# Carbon rises faster than the CBr₄ supply while InGaAs growth slows: how do I extract the etch and incorporation yields?

InGaAs is grown on InP by metal-organic vapour epitaxy at 480 °C and doped with carbon from CBr₄. The indium and gallium supplies are fixed, and the ratio $f$ of the CBr₄ flux to the group III flux changes from run to run. I have the growth rate $R$, the concentration $[\mathrm C]$ of carbon atoms and, for two layers, the indium fraction $x$. The readings are made up for the exercise and rounded like measured data.

| $f$ | $R$ (nm/s) | $[\mathrm C]$ (cm⁻³) | $x$ |
|---|---|---|---|
| 0 | 0.302 | – | 0.530 |
| 0.05 | 0.272 | 4.31 × 10¹⁸ | – |
| 0.10 | 0.253 | 9.35 × 10¹⁸ | – |
| 0.15 | 0.232 | 1.63 × 10¹⁹ | – |
| 0.20 | 0.202 | 2.31 × 10¹⁹ | – |
| 0.25 | 0.178 | 3.43 × 10¹⁹ | 0.468 |

The random errors are independent, with standard deviations $\sigma_R$ = 0.003 nm/s for each rate, $\varepsilon$ = 3 % of each carbon value and $\sigma_x$ = 0.003 for each indium fraction. There are also two independent calibration errors common to all runs: 10 % on the carbon scale and 10 % on the scale of $f$.

Raising $f$ by a factor of 5 raises the carbon by a factor of 8.0. What model connects this with the falling rate, what are its parameters, and how well do the data fix them? Which $f$ should I set to obtain 6.0 × 10¹⁹ cm⁻³?

---

## Answer

In the model below, CBr₄ delivers carbon and its bromine removes group III atoms, so a growing carbon flux is buried in a shrinking volume of new crystal. Your rate column and your carbon column then each determine the etch yield, and comparing the two values tests the model.

### 1. The atom balance

Take steady growth under these premises.

- Group III atoms arrive with flux $J$, in atoms per unit area and time, and each stays in the crystal unless it is etched. The arsenic supply does not limit growth.
- CBr₄ arrives with flux $fJ$. Each molecule supplied removes on average $z$ group III atoms as volatile bromides.
- Each molecule supplied leaves its carbon atom permanently in the crystal with probability $a$. Carbon occupies group V sites and creates no group III sites.
- The yields $a$ and $z$ do not depend on $f$, and neither does the density $N$ of group III sites. For the model crystal I use the assumed value $N$ = 2.0 × 10²² cm⁻³.

The net group III flux is $J-zfJ$, and each atom adds a volume $1/N$. Hence

$$R=R_0(1-zf),\qquad R_0=\frac JN. \tag{1}$$

In a time $t$, unit area receives $afJt$ carbon atoms in a layer of thickness $Rt$, which gives

$$[\mathrm C]=\frac{afJ}{R}=Na\,u,\qquad u\equiv\frac{f}{1-zf}. \tag{2}$$

The local exponent of the doping curve is

$$\frac{d\ln[\mathrm C]}{d\ln f}=\frac1{1-zf}=1+zu. \tag{3}$$

It exceeds 1 for $0<zf<1$, so the carbon rises faster than linearly. The rate (1) extrapolates to zero at $f=1/z$. The fraction $au$ of group V sites taken by carbon cannot exceed 1, which restricts (2) to $f\le1/(z+a)$; section 5 derives a tighter limit for your alloy.

### 2. Two straight lines and their errors

Equation (2) can be rearranged to $Nf/[\mathrm C]=(1-zf)/a$. Both columns therefore have the form

$$y=y_0(1-zf)=y_0-Sf,\qquad S=zy_0.$$

For the rate line, $y=R$, $y_0=R_0$ and each point has the standard deviation $\sigma_i=\sigma_R$. For the carbon line, $y=Nf/[\mathrm C]$, $y_0=1/a$ and $\sigma_i=\varepsilon y_i$. I treat the $f_i$ as free of random error, propagate errors to first order, and write $\pm$ for one standard deviation. The calibration errors enter in section 4.

With weights $w_i=1/\sigma_i^2$, define

$$W=\sum_i w_i,\qquad \bar f=\frac1W\sum_i w_if_i,\qquad \bar y=\frac1W\sum_i w_iy_i,\qquad Q=\sum_i w_i(f_i-\bar f)^2.$$

Minimising $\chi^2=\sum_i w_i(y_i-y_0+Sf_i)^2$ gives

$$S=-\frac1Q\sum_i w_i(f_i-\bar f)\,y_i,\qquad y_0=\bar y+S\bar f,\qquad z=\frac{S}{\bar y+S\bar f}. \tag{4}$$

The weights can be held fixed in the propagation, because a change in a weight multiplies a residual and so acts at second order. Then $\bar y$ and $S$ are linear in the readings, with variances $1/W$ and $1/Q$. Their covariance is proportional to $\sum_i w_i(f_i-\bar f)$, which is zero. Differentiating the last expression in (4) gives

$$\delta z=\frac{(1-z\bar f)\,\delta S-z\,\delta\bar y}{y_0},$$

and the two uncorrelated contributions add in quadrature:

$$\sigma_z^2=\frac1{y_0^2}\left[\frac{(1-z\bar f)^2}{Q}+\frac{z^2}{W}\right],\qquad \sigma_{y_0}^2=\frac1W+\frac{\bar f^2}{Q}. \tag{5}$$

Your data give:

| | Rate line | Carbon line |
|---|---|---|
| Points | 6 | 5 |
| $\bar f$ | 0.125 | 0.173 |
| $y_0$ | (0.3006 ± 0.0022) nm/s | 253.7 ± 6.6 |
| $S$ | (0.486 ± 0.014) nm/s | 427 ± 35 |
| $z$ | 1.618 ± 0.039 | 1.68 ± 0.10 |
| $\chi^2$ | 4.8 | 2.2 |
| Degrees of freedom | 4 | 3 |

### 3. Testing the model and combining the fits

Call the two estimates $z_R$ and $z_C$, with standard deviations $\sigma_{z,R}$ and $\sigma_{z,C}$. They come from separate readings, so the variance of their difference is $\sigma_{z,R}^2+\sigma_{z,C}^2$. They differ by 0.61 standard deviations and thus agree within the random errors. Since (2) can be written $R[\mathrm C]=afJ$, this comparison tests whether the buried carbon flux is proportional to the CBr₄ supply.

Suppose instead that etching carried carbon away in proportion to its site fraction $c=[\mathrm C]/N$. The carbon balance would read

$$cJ(1-zf)=afJ-c\,zfJ,$$

with the solution $c=af$. The carbon line would then be flat. Its fitted slope lies 12 standard deviations from zero, so the data reject that alternative.

The comparison does not test the constancy of $N$. If the site density were $N(1+\eta f)$, both lines would be divided by $1+\eta f$, and both would have the relative initial slope $-(z+\eta)$. Reading the common slope as an etch yield therefore rests on the premise $\eta=0$.

**Etch yield.** The minimum-variance combination of two independent estimates is

$$z=\sigma_z^2\left(\frac{z_R}{\sigma_{z,R}^2}+\frac{z_C}{\sigma_{z,C}^2}\right),\qquad \frac1{\sigma_z^2}=\frac1{\sigma_{z,R}^2}+\frac1{\sigma_{z,C}^2}.$$

It gives **$z$ = 1.626 ± 0.036** group III atoms per molecule, with 87 % of the weight coming from the rates. From here on, $z$ and $\sigma_z$ denote these combined values. The extrapolated zero of the rate is at $1/z$ = 0.615 ± 0.014, where the error is $\sigma_z/z^2$.

**Incorporation probability.** Each of the $n=5$ doped layers gives a value $[\mathrm C]_i/(Nu_i)$ for $a$. The carbon readings have equal relative errors, so I average the logarithms:

$$\ln a=\frac1n\sum_i\ln\frac{[\mathrm C]_i}{Nu_i}.$$

Write $e_i=\delta\ln[\mathrm C]_i$. Because $\partial\ln u/\partial z=u$,

$$\delta\ln a=m-\kappa\,\delta z,\qquad m=\frac1n\sum_ie_i,\qquad \kappa=\frac1n\sum_iu_i. \tag{6}$$

The carbon readings enter both $m$ and $\delta z$, so their covariance is needed. To first order, $\delta z_C=\sum_ib_ie_i$ with fixed coefficients $b_i$. Multiplying all carbon values by one factor rescales $S$ and $y_0$ alike and leaves $z_C$ unchanged, which requires $\sum_ib_i=0$. The covariance of $m$ and $\delta z_C$ is $(\varepsilon^2/n)\sum_ib_i$ and therefore vanishes. The estimate $z_R$ contains no carbon reading, so $m$ and $\delta z$ are uncorrelated:

$$\left(\frac{\sigma_a}{a}\right)^2=\frac{\varepsilon^2}{n}+\kappa^2\sigma_z^2,\qquad \operatorname{Cov}(\ln a,z)=-\kappa\sigma_z^2. \tag{7}$$

With $\kappa$ = 0.218, the model's incorporation probability is **$a$ = (0.399 ± 0.006) %**, a relative error of 1.6 %. The covariance is negative because a larger etch yield means less crystal, so less carbon is needed to explain the same concentrations.

### 4. Calibration errors

Let every recorded $f$ be $\lambda$ times the true one, and every recorded concentration $\mu$ times the true one. Equations (1) and (2) fit the recorded values equally well after the replacements

$$z\to\frac z\lambda,\qquad a\to\frac{\mu}{\lambda}\,a.$$

These errors leave $\chi^2$ unchanged and are not reduced by adding runs. With $\sigma_\lambda$ and $\sigma_\mu$ the two relative calibration errors, the total uncertainties are

$$\left(\frac{\sigma_z^{\rm tot}}{z}\right)^2=\left(\frac{\sigma_z}{z}\right)^2+\sigma_\lambda^2,\qquad \left(\frac{\sigma_a^{\rm tot}}{a}\right)^2=\left(\frac{\sigma_a}{a}\right)^2+\sigma_\lambda^2+\sigma_\mu^2.$$

The results become $z$ = 1.63 ± 0.17 and $a$ = (0.40 ± 0.06) %. In both, calibration contributes more than the random errors do. The data fix the product $Na$, so the quoted $a$ scales inversely with the assumed $N$, while $z$ does not depend on it.

This affects what you can conclude about the etch product. If each group III atom M leaves as $\mathrm{MBr}_k$, the four bromine atoms of a CBr₄ molecule impose $z\le4/k$. Removal entirely as tribromides thus requires $z\le4/3$. The fitted yield exceeds that bound by 8.1 standard deviations of the random error, but by 1.8 of the total error. With calibration included, the tribromide route is not excluded at two standard deviations.

### 5. Indium and gallium separately

Split the yield as $z=z_{\rm In}+z_{\rm Ga}$, take both parts as independent of $f$, and let $x_0$ be the indium fraction at $f=0$. The net indium flux is $J(x_0-z_{\rm In}f)$. Dividing by the net group III flux gives

$$x=\frac{x_0-z_{\rm In}f}{1-zf}=x_0-(z_{\rm In}-zx_0)\,u. \tag{8}$$

The second composition reading, $x_1$ at $f_1$ = 0.25, then determines

$$z_{\rm In}=\frac{x_0-x_1(1-zf_1)}{f_1}.$$

The errors of $x_0$, $x_1$ and $z$ are independent, so

$$\sigma_{\rm In}^2=\frac{1+(1-zf_1)^2}{f_1^2}\,\sigma_x^2+x_1^2\sigma_z^2.$$

For $z_{\rm Ga}=z-z_{\rm In}$, the last term is replaced by $(1-x_1)^2\sigma_z^2$. With random errors alone, $z_{\rm In}$ = 1.009 ± 0.022 and $z_{\rm Ga}$ = 0.617 ± 0.024. Indium makes up 62 % of the etched atoms against 53 % of the supply, so the model layer loses indium as the doping rises.

The net fluxes of indium and gallium must both be non-negative for this description of a growing layer to apply. The indium flux reaches zero at $f=x_0/z_{\rm In}$ = 0.53, which is below both $1/(z+a)$ and $1/z$. The premise of constant yields cannot hold beyond that point, and for your data $1/z$ is the intercept of the fitted line rather than a growth stop within the model's range.

### 6. The setting for your target

For a target concentration $[\mathrm C]_*$, inverting (2) gives

$$u_*=\frac{[\mathrm C]_*}{Na},\qquad f_*=\frac{u_*}{1+zu_*},\qquad \frac{R_*}{R_0}=\frac1{1+zu_*}.$$

Your target corresponds to $u_*$ = 0.752 and **$f_*$ = 0.338**. The rate falls to 45 % of its undoped value, and (8) gives $x$ = 0.42. This setting lies above your last run and below the limit of section 5, so the prediction assumes that the yields and $N$ stay constant up to $f_*$.

The plot below shows your carbon readings against $f$, together with (2) for $z$ = 1.626, $a$ = 0.399 % and the assumed $N$. The readings follow the curve and rise ever further above the straight line $Naf$, which the same incorporation probability would give without etching. Continued beyond your last run, the curve reaches the target at $f_*$, where it lies a factor of 2.22 above that line.

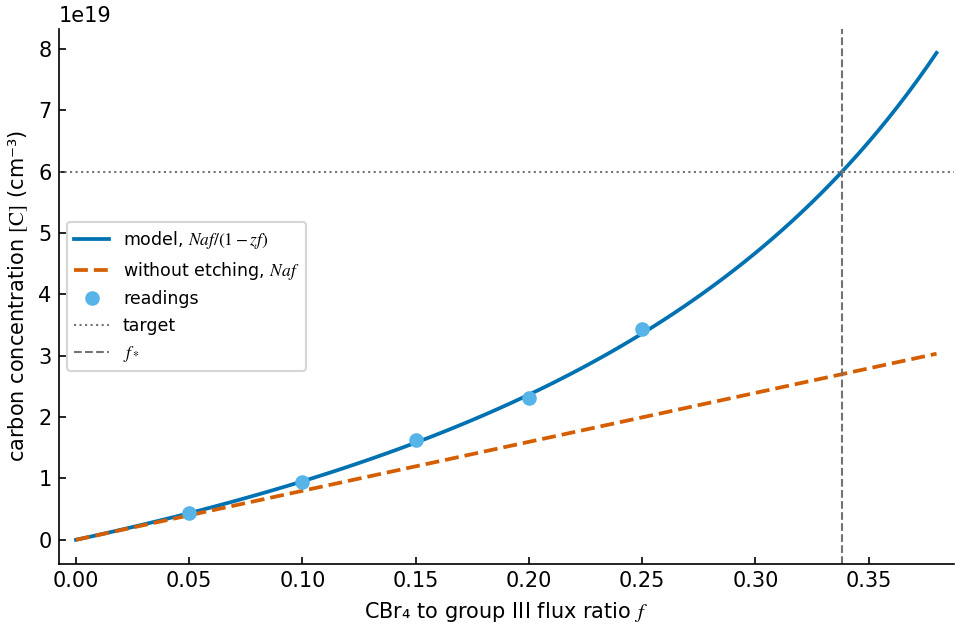

At a fixed setting, (2) and (6) give

$$\delta\ln[\mathrm C]=\delta\ln a+u_*\,\delta z=m+(u_*-\kappa)\,\delta z,$$

and hence

$$\sigma_{\ln[\mathrm C]}^2=\frac{\varepsilon^2}{n}+(u_*-\kappa)^2\sigma_z^2. \tag{9}$$

This variance is smallest for a target with $u_*=\kappa$, the mean of your doped runs. At your target the random error of the concentration is 2.3 %. The factor $\lambda$ drops out if you set $f$ on the same scale as before, because $af$ and $zf$ are unchanged by it. The assumed $N$ drops out because it enters through the fitted product $Na$. The carbon calibration remains, and adding $\sigma_\mu^2$ to (9) raises the error to 10.3 %.

By (3), a relative change in $f$ is amplified in $[\mathrm C]$ by $1+zu_*$ = 2.22. Dividing the concentration errors by this factor gives the uncertainty of the required setting: $f_*$ = 0.338 ± 0.004 from the random errors, and $f_*$ = 0.338 ± 0.016 with the carbon calibration included.